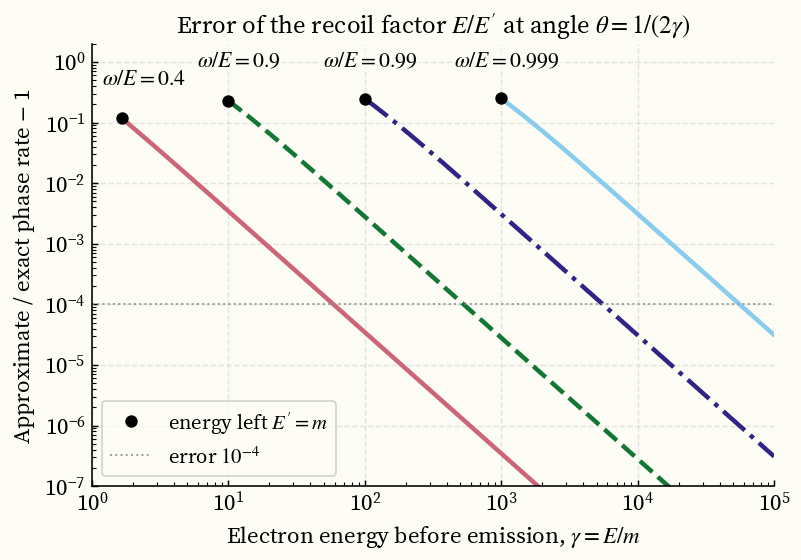

**Figure 1.** Relative error of the recoil factor $E/E'$ in the phase rate of photon emission by a fast electron, against the initial energy $\gamma=E/m$ (units $\hbar=c=1$). Here $\omega$ is the photon energy, $E'=E-\omega$ the energy left to the electron, and $\theta=1/(2\gamma)$ the angle between its velocity and the photon. The reference is the quasiclassical phase rate before its square root is expanded. Each curve has fixed $\omega/E$ and starts where $E'=m$ (black dots). Dotted line: error $10^{-4}$.

In the quasiclassical description of radiation, the electron's recoil enters the phase as a single factor, $E/E'$, multiplying the classical phase rate. The accuracy of this factor is set mainly by the energy the electron keeps. The curves in Fig. 1 are far apart in $\gamma$, but their crossings with the dotted line have a common origin. Multiplying the crossing energy by $1-\omega/E$ converts it to $E'/m$. For the dashed green, dash-dotted and light blue curves, this product is the same within reading accuracy, although the initial energies span two decades. The salmon curve gives a smaller value, about 35. Both results follow from the leading term of the expansion,

$$
\delta\simeq\frac{5}{16}\,\frac{\omega}{E}\left(\frac{m}{E'}\right)^2 ,
$$

where $\delta$ is the plotted error. At fixed $\delta$, the required $E'$ scales as $\sqrt{\omega/E}$, which is close to one for the three hardest photons but only 0.63 for $\omega/E=0.4$. The law describes the straight parts of the curves; the bending near the upper ends marks the onset of higher terms. Close to the dots the description itself is also unreliable, because it assumes $E'\gg m$.

For hard photons the criterion therefore becomes an absolute energy, independent of the beam. Setting $\omega/E\simeq1$ and $\delta=10^{-4}$ gives $E'\simeq56\,m$, or 29 MeV. For a 5 GeV electron ($\gamma\approx10^4$), the recoil factor meets this tolerance up to 29 MeV below the end of the photon spectrum, that is, up to $\omega/E\simeq0.994$. The figure brackets this result: on the vertical line $\gamma=10^4$, the dash-dotted curve lies below the dotted line and the light blue curve above it. At 50 GeV the excluded strip is still 29 MeV wide, but now covers only 0.06% of the spectrum. Relaxing the tolerance to $10^{-2}$ narrows it tenfold, to about 3 MeV. These limits concern the phase rate at the stated angle; the error of an emission probability also depends on how phase accumulates along the trajectory.